Dear colleague,

Two plane-wave modes are enough to produce the effective-range and p-wave terms in the energy of a dilute Fermi gas, coefficients included. For ν components of equal density these terms add to the energy per particle the amount

Δ = E_F [(ν − 1)(k_F r_e)(k_F a)²/(10π) + (ν + 1)(k_F a_p)³/(5π)].   (1)

Here a is the s-wave scattering length, r_e the effective range and a_p the p-wave scattering length. The two-mode model can be solved in closed form, and its filled state gives (1) once its density and kinetic energy are set equal to those of the gas.

Conventions and premises

The particles are fermions of mass m in three dimensions at zero temperature. Each component has the density ρ = k_F³/(6π²), the total density is n = νρ, and E_F = (1/2)ħ²k_F²/m. The interaction is a central two-body potential that is the same for all components and does not convert one into another. The gas is in its normal state, the one that develops from the filled Fermi sphere; pairing and the formation of molecules are excluded.

Two particles with wave vectors p and p′ have the relative wave vector k = (p − p′)/2. The three lengths are defined by the phase shifts at small k:

k cot δ₀ = −1/a + r_e k²/2 + …,
k³ cot δ₁ = −3/a_p³ + ….   (2)

If you work with the scattering volume, the limit of −tan δ₁/k³, it equals a_p³/3. It can have either sign, and a_p is the real cube root of a_p³. I assume that k_F|a|, k_F|r_e|, k_F|a_p| and k_F times the range of the potential are small compared with 1, and that higher partial waves add nothing to the scattering amplitude through order k².

I replace the potential by an effective interaction that conserves total momentum. In a volume Ω its matrix element between the relative wave vectors k and k′ is V(k′, k)/Ω, with

V(k′, k) = g₀ + g_s (k² + k′²)/2 + g_p k·k′.   (3)

The couplings are fixed by requiring that, for |k′| = |k| and through order k², V equal the reaction matrix of the true potential,

−(4πħ²/m) Σ (2l + 1)(tan δ_l/k) P_l(cos ϑ).

The sum runs over the angular momentum l, P_l is a Legendre polynomial, and ϑ is the angle between k and k′. From (2), −tan δ₀/k = a + a²r_e k²/2 + … and −3 tan δ₁/k = a_p³k² + …. Hence

g₀ = 4πħ²a/m,   g_s = 2πħ²a²r_e/m,   g_p = 4πħ²a_p³/m.   (4)

In higher orders of perturbation theory, the free-space part of each sum over intermediate states is subtracted, because the lengths in (2) already contain it. I take as a premise the resulting low-density expansion, in which k_F is the one remaining scale of wave number through third order. By dimensional analysis, each factor g₀ in the energy per particle, measured in units of E_F, then brings a factor k_F a. Each g_s brings k_F³a²r_e, and each g_p brings (k_F a_p)³.

A term that contains g_s or g_p together with any further coupling is therefore of at least fourth order in k_F. Three contributions remain at third order: g₀ taken three times, g_s taken once, and g_p taken once. The last two make up Δ, and they are expectation values in the unperturbed state.

The two-mode model

Take a box of length L along x, with antiperiodic boundary conditions along x and periodic ones along y and z. Its two lowest plane waves have the wave vectors +q and −q along x, where q = π/L, and both have the kinetic energy ε = (1/2)ħ²q²/m. The model consists of these two modes, each with ν components, and of the interaction (3) restricted to them, with the couplings (4). The cross-section of the box is free, so q and Ω are independent parameters.

No smaller set of modes will do. Two particles in a single mode have k = 0, and g_s and g_p drop out of (3). With two modes all three couplings appear, through the energies

U = g₀/Ω,   A = g_s q²/Ω,   B = g_p q²/Ω.   (5)

Begin with two particles. If both occupy the same mode, then k = 0, and no other pair of modes has the same total momentum. The state is an eigenstate with interaction energy U. Its spatial part is symmetric, so its component part must be antisymmetric. There are ν(ν − 1)/2 such states for each of the two modes.

If the particles occupy different modes, their total momentum vanishes and k is +q or −q. On these two spatial states the interaction is a matrix with

diagonal elements U + A + B,
off-diagonal elements U + A − B.

The sign of B changes because k·k′ equals q² when the particles keep their modes and −q² when they trade them. The eigenvectors are the even and the odd combination of the two states, with the eigenvalues 2(U + A) and 2B. The even combination needs one of the ν(ν − 1)/2 antisymmetric component states, and the odd combination needs one of the ν(ν + 1)/2 symmetric ones. The interaction energies of two particles are therefore

same mode: U, with ν(ν − 1) states;
different modes, even: 2(U + A), with ν(ν − 1)/2 states;
different modes, odd: 2B, with ν(ν + 1)/2 states.

The multiplicities add up to ν(2ν − 1), the number of ways to choose two of the 2ν orbitals, so the list is complete. The effective range shifts the even level away from 2U, and the p-wave length shifts the odd level away from zero.

Now fill all the orbitals, so that the particle number is N = 2ν. The model has a single state with this particle number, which is therefore an eigenstate at any strength of the couplings. In a Slater determinant, the expectation value of a two-body interaction is the sum of its antisymmetrized diagonal elements over all occupied pairs of orbitals. With every orbital occupied, this sum is the trace over the two-particle space. We can thus add the levels just found, each with its multiplicity:

E_int = ν(ν − 1)U + ν(ν − 1)(U + A) + ν(ν + 1)B.

Dividing by 2ν and adding the kinetic energy gives

E/N = ε + (ν − 1)U + (ν − 1)A/2 + (ν + 1)B/2.   (6)

The factors ν − 1 and ν + 1 thus count the antisymmetric and symmetric component states of a pair. For ν = 1 both s-wave terms vanish and the p-wave term survives. For ν = 2 one of the three symmetric states contains unlike particles, so collisions between the two components supply one third of the p-wave energy.

For ν = 2 one more step completes the spectrum. The empty state and the four one-particle states have no interaction energy, the six two-particle states are listed above, and the filled state has E_int = 2(2U + A + 3B). The four three-particle states differ in total momentum or in the populations of the components. Both are conserved, so each of these states is an eigenstate. In the filled state the four orbitals are equivalent and every pair involves two of them, so the pairs that contain a given orbital carry half of E_int. Emptying that orbital leaves 2U + A + 3B.

To connect the model with the gas, I give it the same density per component and the same kinetic energy per particle. The mean of p² over the Fermi sphere is 3k_F²/5, so the two conditions are

Ω = 12π²/k_F³,   q² = 3k_F²/5.   (7)

Neither condition involves the interaction. Inserting (4) and (7) into (5) gives ε = 3E_F/5 and

U = 2E_F k_F a/(3π),
A = E_F (k_F r_e)(k_F a)²/(5π),
B = 2E_F (k_F a_p)³/(5π).   (8)

The last two terms of (6) are now the two terms of (1):

Δ = (ν − 1)A/2 + (ν + 1)B/2.   (9)

Why the Fermi sphere gives the same answer

Fill any set of M modes whose wave vectors add up to zero with all ν components, so that ρ = M/Ω and N = νM. The direct matrix element acts between all ν² combinations of components, and the exchange element acts between the ν combinations of equal components. To first order,

E_int = (1/2) Σ [ν² V(k, k) − ν V(−k, k)]/Ω,

where the sum runs over all M² ordered pairs of occupied modes p and p′. The terms in which a particle would meet itself cancel between the two parts. By (3), V(k, k) = g₀ + (g_s + g_p)k² and V(−k, k) = g₀ + (g_s − g_p)k². With angle brackets for the mean over the pairs,

E_int/N = (ρ/2) [(ν − 1)(g₀ + g_s⟨k²⟩) + (ν + 1) g_p⟨k²⟩].   (10)

In k² = (p² + p′² − 2p·p′)/4 the cross term averages to zero, because the wave vectors add up to zero. Hence ⟨k²⟩ = ⟨p²⟩/2. The first-order energy depends on the occupied set through two numbers, ρ and ⟨p²⟩, and these are the two that (7) matches. For the Fermi sphere ⟨k²⟩ = 3k_F²/10, and inserting this value and (4) into (10) yields (1) again. This proves the general statement under the premises above.

The agreement ends at the next moment. For the sphere, ⟨p⁴⟩ = 3k_F⁴/7 and ⟨(p·p′)²⟩ = ⟨p²⟩²/3, so that

⟨k⁴⟩ = [2⟨p⁴⟩ + 2⟨p²⟩² + 4⟨(p·p′)²⟩]/16 = 0.129 k_F⁴.

In the model, half of the ordered pairs have k = 0 and half have |k| = q, which gives ⟨k⁴⟩ = q⁴/2 = 0.180 k_F⁴. The model would therefore overestimate a term in k⁴ by the factor 7/5.

The filled model also has no empty mode into which a pair could scatter, and (6) is accordingly linear in the couplings. In the gas, repeated scattering by g₀ adds the second and third powers of k_F a that the power counting allows. Through third order,

E/N = E_F [3/5 + 2(ν − 1)k_F a/(3π) + c₂(k_F a)² + c₃(k_F a)³] + Δ,   (11)

where c₂ and c₃ are numbers that depend on ν and not on the potential. The coefficient c₃ is the sum of the third-order ladder and ring diagrams. For two components I take its numerical value, c₃ = 0.018, as a given input that is not derived here. By (11), two potentials with the same a give, at equal density and through third order, energies per particle that differ by the difference of their values of Δ.

A check with a weak local potential

Let a potential W(r) with finite second moment W₂ = ∫ r²W d³r act to first order. Then V is the Fourier transform of W at the transferred wave vector Q = k′ − k, which is ∫ W d³r − W₂Q²/6 + …. Since Q² = k² + k′² − 2k·k′, comparison with (3) gives g_p = −g_s = W₂/3, or a²r_e = −2a_p³. The dependence on ν then cancels in (1), leaving

Δ = 2E_F (k_F a_p)³/(5π) = ρk_F²W₂/10.

You can obtain the same value in position space. The direct energy of a uniform gas contains ∫ W d³r and no higher moment. The exchange energy per particle is

−(ρ/2) ∫ W(r) [3j₁(k_F r)/(k_F r)]² d³r,

with j₁ the spherical Bessel function. The squared bracket equals 1 − (k_F r)²/5 + …, so the second moment contributes ρk_F²W₂/10. The agreement for every ν confirms the sign and size of both coefficients in (1).

Hard spheres

For spheres that cannot approach closer than a, the radial wave function vanishes at r = a. This gives δ₀ = −ka, and thus k cot δ₀ = −1/a + ak²/3 + …. It also gives tan δ₁ = j₁(ka)/y₁(ka) = −(ka)³/3 + …, where y₁ is the spherical Bessel function of the second kind. Comparison with (2) yields r_e = 2a/3 and a_p = a, so that

Δ = E_F (k_F a)³ (4ν + 2)/(15π).

For ν = 2 the coefficient of E_F (k_F a)³ consists of 1/(15π) = 0.0212 from the effective range and 3/(5π) = 0.191 from the p wave, which is nine times as much. Their sum is 2/(3π) = 0.212. With the given c₃, the whole third-order term of (11) is 0.230 E_F (k_F a)³.

A van der Waals potential

Let the potential be −C₆/r⁶ outside a small core, and define the lengths

β = (mC₆/ħ²)^(1/4),   ā = 2πβ/Γ(1/4)²,

where Γ is the gamma function. I assume that this potential meets the premise on higher partial waves, and in particular that it has no d-wave (l = 2) bound state or resonance at or near zero energy. At zero energy the radial equation is

u″ = [l(l + 1)/r² − β⁴/r⁶] u.

Its solutions are √r J_μ(x) and √r J_−μ(x), with J the Bessel function, x = β²/(2r²) and μ = (2l + 1)/4. For r ≪ β a real solution oscillates as r^(3/2) cos(x − π/4 + φ). I assume that the core is so small compared with β that its effect is to fix the phase φ, at one value for both partial waves and for all the energies concerned. With θ = πμ/2, the large-x form of the Bessel functions selects

u ∝ √r [sin(φ + θ) J_−μ(x) − sin(φ − θ) J_μ(x)].

At large r, the leading parts of the two terms stand in the ratio of the terms of r − a for l = 0, and of r² − a_p³/r for l = 1. The small-x form J_μ(x) → (x/2)^μ/Γ(1 + μ) then gives

a = ā [1 − cot(φ + π/8)],
a_p³ = (β/2)³ [Γ(1/4)/Γ(7/4)] sin(φ − 3π/8)/sin(φ + 3π/8).

Eliminating φ leaves

a_p³ = −[β⁴/(3ā)] (a − ā)/(a − 2ā).   (12)

The effective range follows from Bethe's integral, r_e = 2∫[(1 − r/a)² − u²] dr over all r > 0, with the s-wave solution normalized to approach 1 − r/a. For the solution above, its value is Gao's formula,

r_e = [2β²/(3ā)] [ā² + (a − ā)²]/a².   (13)

Both lengths in Δ are thus fixed by a and β. Equation (12) has a pole at a = 2ā, and the premise of small k_F|a_p| excludes a neighbourhood of that value.

For numbers, take a model atom of mass m = 40 amu. I assume the round values C₆ = 4000 E_h a₀⁶ and a = 170 a₀, where E_h is the hartree and a₀ the Bohr radius. The results belong to this model and are not data on a real atom. The lengths are

β = 131 a₀,   ā = 62.5 a₀,
r_e = 97.5 a₀,   a_p = −155 a₀.

Let there be two components at a total density of 10¹⁴ cm⁻³. Then k_F = 0.0144 nm⁻¹ and E_F/h = 26.1 kHz, with h the Planck constant. The expansion parameters are k_F a = 0.129, k_F r_e = 0.0741, k_F|a_p| = 0.118 and k_F β = 0.0993, all below 1/5.

By (7), the equivalent box has the length L = 282 nm and the volume Ω = 4.00 × 10⁷ nm³, and it holds four atoms when filled. Its three energies are

U/h = 714.1 Hz,   A/h = 2.05 Hz,   B/h = −5.40 Hz.

The interaction energies of its states with two or more atoms, divided by h, are

two atoms, same mode (2 states): 714.1 Hz;
two atoms, even (1 state): 1432.4 Hz;
two atoms, odd (3 states): -10.8 Hz;
three atoms (4 states): 1414.1 Hz;
four atoms (1 state): 2828.3 Hz.

A quarter of the last entry, less U/h, is Δ/h = −7.08 Hz. The general formula (1) gives 1.03 Hz from the effective range and −8.11 Hz from the p wave, with the same sum, −7.08 Hz.

In units of E_F (k_F a)³, this Δ is -0.126, and with the given c₃ the whole third-order term is -0.108. Hard spheres with the same a and density have Δ/h = 11.9 Hz. The two potentials agree in every term of (11) that is fixed by a, yet their third-order terms have opposite signs, because the negative p-wave term of the model atom outweighs the other two contributions.

The sign of Δ can be followed as a function of s = a/ā. For ν = 2, inserting (12) and (13) into (1) gives

Δ = E_F [k_F³β²ā/(15π)] [1 + (s − 1)² − 3(β/ā)²(s − 1)/(s − 2)].   (14)

For s > 2 the term (s − 1)² grows and the ratio (s − 1)/(s − 2) falls, so the last bracket rises monotonically from negative to positive values. It has a single zero there, at s = 5.05, whatever the density. For the assumed C₆ this is a = 316 a₀, where the effective-range and p-wave terms cancel. The model atom has s = 2.72, below the zero.

Equation (14) splits Δ into a positive effective-range term and a p-wave term that is negative for s > 2; the figure shows both and their sum, divided by h, for two components with the mass and C₆ of the model atom and n = 10¹⁴ cm⁻³. The p-wave term dominates toward the pole at s = 2, while the growing effective-range term overtakes it at s = 5.05. At the right edge k_F a has reached 0.28, so the low-density expansion is less accurate there than for the model atom.

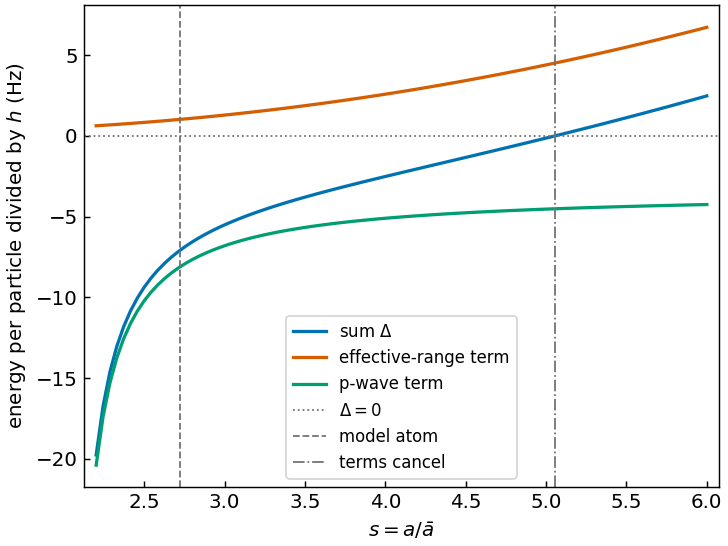

If you determine the chemical potential rather than the energy, note that Δ is proportional to n^(5/3). Its contribution to the chemical potential is therefore d(nΔ)/dn = 8Δ/3, which for the model gas is h × −18.9 Hz. The two parts of Δ can be separated by changing the number of components at fixed k_F and fixed potential. By (9), a one-component gas has Δ = B, which gives a_p³. Subtracting 3B/2 from the Δ of the two-component gas leaves A/2, which gives a²r_e.

With best regards